\section*{How much work can black-body radiation deliver, and why less than the Carnot fraction?}

Radiation in equilibrium with cavity walls at temperature $T$ exerts the pressure $P=u/3$, where $u$ is its energy per volume. How do the laws of thermodynamics turn this into $U(T,V)$ and $S(U,V)$?

I would also like to apply the result to a converter. A black absorber faces a black-body source on all sides of its front hemisphere and drives a Carnot engine. I take an assumed source temperature of 6000 K and surroundings at 300 K. What is the largest fraction of the incident radiant energy that becomes work, and what accounts for the difference from $1-T_0/T$?

\section*{Answer}

In short, $P=u/3$ fixes $S(U,V)$ up to one constant $b$, and $S(U,V)$ fixes the maximum work. The absorber stays below that maximum for two reasons, and each can be given its own term.

\subsection*{Premises}

\begin{itemize}
\item The energy density $u$ of equilibrium radiation depends on $T$ alone, so $U=Vu(T)$.
\item The radiation is isotropic, with $P=u/3$.
\item Photon number is not conserved, so $U$ and $V$ are the independent extensive variables, and $T\,dS=dU+P\,dV$.
\item The surroundings are a heat reservoir at $T_0<T$.
\end{itemize}

\subsection*{1. The fundamental relation}

Insert $U=Vu$ and $P=u/3$ into $dS=(dU+P\,dV)/T$:
\begin{equation}
dS=\frac{V}{T}\frac{du}{dT}\,dT+\frac{4u}{3T}\,dV .
\label{eq:dS}
\end{equation}
Entropy is a state function, so its mixed second derivatives agree. The $V$-derivative of the first coefficient therefore equals the $T$-derivative of the second:
\begin{equation}
\frac{1}{T}\frac{du}{dT}=\frac{4}{3T}\frac{du}{dT}-\frac{4u}{3T^2}
\quad\Longrightarrow\quad
\frac{du}{dT}=\frac{4u}{T}.
\end{equation}
Separating variables gives $\ln u=4\ln T+\text{const}$, hence
\begin{equation}
u=bT^4,\qquad U=bVT^4,
\label{eq:U}
\end{equation}
with a positive constant of integration $b$. With this $u$, equation \eqref{eq:dS} becomes
\begin{equation}
dS=4bVT^2\,dT+\tfrac43 bT^3\,dV=d\!\left(\tfrac43 bVT^3\right).
\end{equation}
At fixed $T$ the entropy is proportional to $V$, because it is extensive. The additive constant is therefore zero, and $S=\tfrac43 bVT^3$. Eliminating $T=(U/bV)^{1/4}$ yields the fundamental relation
\begin{equation}
S(U,V)=\tfrac43\,b^{1/4}V^{1/4}U^{3/4}.
\label{eq:S}
\end{equation}
Its derivatives return both equations of state: $\partial S/\partial U=(bV/U)^{1/4}=1/T$, and $\partial S/\partial V=\tfrac13 b^{1/4}(U/V)^{3/4}=P/T$ with $P=u/3$ and $u=U/V$.

\subsection*{2. The maximum work}

Let the radiation fill a rigid, perfectly reflecting cavity of volume $V$. A machine that ends in its initial state takes energy from the radiation, delivers work $W$ and rejects heat $Q$ to the reservoir. If the radiation ends with energy $U_f$ and entropy $S_f$, the first and second laws read
\begin{equation}
W=U-U_f-Q,\qquad S_f-S+\frac{Q}{T_0}\ge 0 .
\end{equation}
Eliminating $Q$ gives
\begin{equation}
W\le (U-T_0S)-(U_f-T_0S_f).
\label{eq:W}
\end{equation}
The best final state makes $U_f-T_0S_f$ as small as possible. At given $U_f$ and $V$ the equilibrium state has the largest entropy, so it suffices to search among equilibrium states of temperature $T_f$. For these,
\begin{equation}
\frac{d}{dT_f}\left[bV\left(T_f^4-\tfrac43T_0T_f^3\right)\right]=4bVT_f^2\,(T_f-T_0).
\label{eq:min}
\end{equation}
The derivative is negative below $T_0$ and positive above it. The minimum therefore lies at $T_f=T_0$ and has the value $-\tfrac13bVT_0^4$. Put this into \eqref{eq:W} and divide by the initial energy $U=bVT^4$:
\begin{equation}
\frac{W}{U}\le\psi\!\left(\frac{T_0}{T}\right),\qquad
\psi(x)=1-\tfrac43x+\tfrac13x^4 .
\label{eq:psi}
\end{equation}
This is the Petela--Landsberg expression. The convention matters: the work is counted per unit of energy initially present, not per unit of energy removed.

The bound can be reached. Place in the cavity a small black body whose heat capacity is left out of the balance, and let a reversible engine draw heat from it while the radiation cools slowly from $T$ to $T_0$. At the intermediate temperature $T'$ the engine converts the fraction $1-T_0/T'$ of the heat, so
\begin{equation}
W=\int_{T_0}^{T}\left(1-\frac{T_0}{T'}\right)4bVT'^3\,dT'
=bVT^4\,\psi\!\left(\frac{T_0}{T}\right).
\end{equation}
The integral also shows why the Carnot fraction is missed. The radiation cools as it gives up energy, so later portions of heat arrive at $T'<T$, and the energy $bVT_0^4$ remains in the cavity. The shortfall is
\begin{equation}
(1-x)-\psi(x)=\tfrac13x\,(1-x^3)>0\qquad(0<x<1).
\end{equation}

\subsection*{3. From a cavity to a steady beam}

Isotropic radiation moves at speed $c$ in all directions. The energy reaching a flat surface per area and time is $u\,c$ times the factor
\begin{equation}
\frac{1}{4\pi}\int_0^{2\pi}\!d\varphi\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=\frac14 .
\end{equation}
Entropy travels with the radiation and acquires the same factor. Black-body radiation filling the hemisphere thus carries the energy flux $\tfrac{c}{4}bT^4$ and the entropy flux $\tfrac{c}{4}\cdot\tfrac43bT^3$.

Consider a steady converter that absorbs this radiation and emits black-body radiation of temperature $T_f$. Its balances are those of section 2 with every radiation term multiplied by $c/4$ and divided by $V$. By \eqref{eq:min} the best choice is again $T_f=T_0$, and $\psi(T_0/T)$ is the bound on work per incident energy.

\subsection*{4. Black absorber with a Carnot engine}

Now let the converter be a black absorber at temperature $T_a$, with $T_0<T_a<T$ and an insulated back. Full concentration means that source radiation of temperature $T$ arrives from the whole front hemisphere. In a cavity at $T_a$ the absorber would emit as much as it absorbs. Its emission depends on its own temperature, so it emits $\tfrac{c}{4}bT_a^4$ here too. The difference between absorbed and emitted flux enters a reversible engine. With $x=T_0/T$ and $\tau=T_a/T$, the work per incident energy is
\begin{equation}
\eta(\tau)=(1-\tau^4)\left(1-\frac{x}{\tau}\right).
\label{eq:eta}
\end{equation}
Emitted radiation counts as lost in this definition. Differentiation gives
\begin{equation}
\frac{d\eta}{d\tau}=-\frac{p(\tau)}{\tau^2},\qquad p(\tau)=4\tau^5-3x\tau^4-x .
\label{eq:opt}
\end{equation}
Here $p(x)=x^5-x<0$ and $p(1)=4(1-x)>0$. Between these points $p'(\tau)=4\tau^3(5\tau-3x)>0$. So $p$ has a single zero there, $\eta$ rises before it and falls after it, and the zero is the maximum.

To see where the remaining work goes, compare \eqref{eq:eta} with the bound. Expanding both sides confirms the identity
\begin{equation}
\psi(x)-\eta(\tau)=\frac{x}{\tau}\,\psi(\tau)+\tau^4\,\psi\!\left(\frac{x}{\tau}\right).
\label{eq:gap}
\end{equation}
Each term has a direct meaning:
\begin{itemize}
\item \textbf{Absorption.} Heat leaves the absorber with entropy $(1-\tau^4)/\tau$, while the radiation brings in a net $\tfrac43(1-\tau^3)$, both in units of $\tfrac{c}{4}bT^3$. The difference, $\psi(\tau)/\tau$, is entropy generated. Multiplied by $x$, it is the work lost by absorbing radiation of temperature $T$ at the lower temperature $T_a$.
\item \textbf{Emission.} The absorber sends out the fraction $\tau^4$ of the incident energy as radiation of temperature $T_a$. By \eqref{eq:psi} this could have yielded the fraction $\psi(T_0/T_a)$ of itself as work.
\end{itemize}
Both terms are positive, because $\psi(1)=0$ and $\psi'(y)=-\tfrac43(1-y^3)<0$ for $0<y<1$. The absorber therefore stays below the bound at every $T_a$ between $T_0$ and $T$.

\subsection*{5. Numbers for your converter}

For the assumed source at 6000 K and surroundings at 300 K, $x=$ 0.0500. The zero of $p$ in \eqref{eq:opt} lies at $\tau=$ 0.424, which is an absorber temperature of 2540 K. The shares of the incident energy are:

\begin{center}
\begin{tabular}{lr}
Quantity & Percent \\
\hline
Carnot fraction $1-x$ & 95.0 \\
Petela--Landsberg bound $\psi(x)$ & 93.3 \\
Absorber with Carnot engine, $\eta(\tau)$ & 85.4 \\
Work lost in absorption & 5.3 \\
Work obtainable from the emitted radiation & 2.7 \\
\end{tabular}
\end{center}

Before rounding, the last three entries add up to the second, as \eqref{eq:gap} requires. The largest fraction of the incident energy that this model converter turns into work is thus 85.4 percent, and the larger part of its distance from the Petela--Landsberg bound comes from absorption.

Why is an intermediate absorber temperature best? The plot shows the work and the two losses of \eqref{eq:gap} against $T_a$, with the source held at 6000 K and the surroundings at 300 K. The absorption loss dominates for a cold absorber and the emission loss for a hot one, so the work comes closest to the bound in between, at $T_a=$ 2540 K.

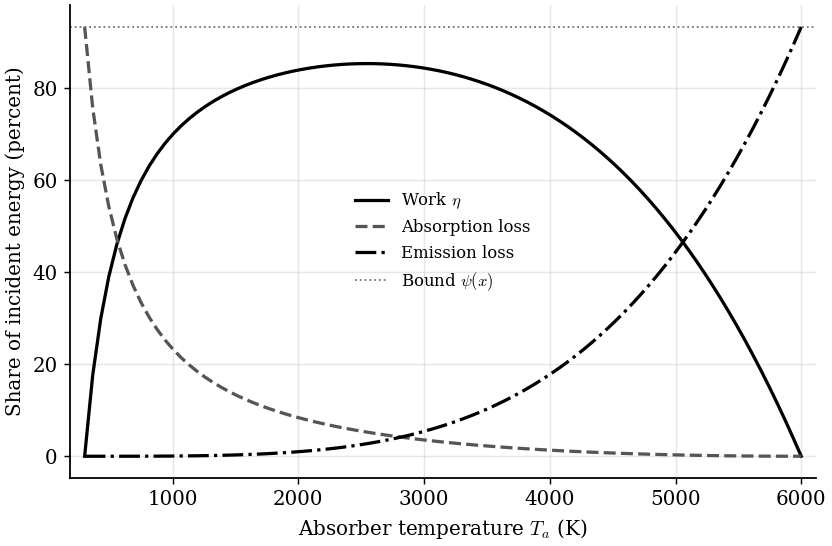

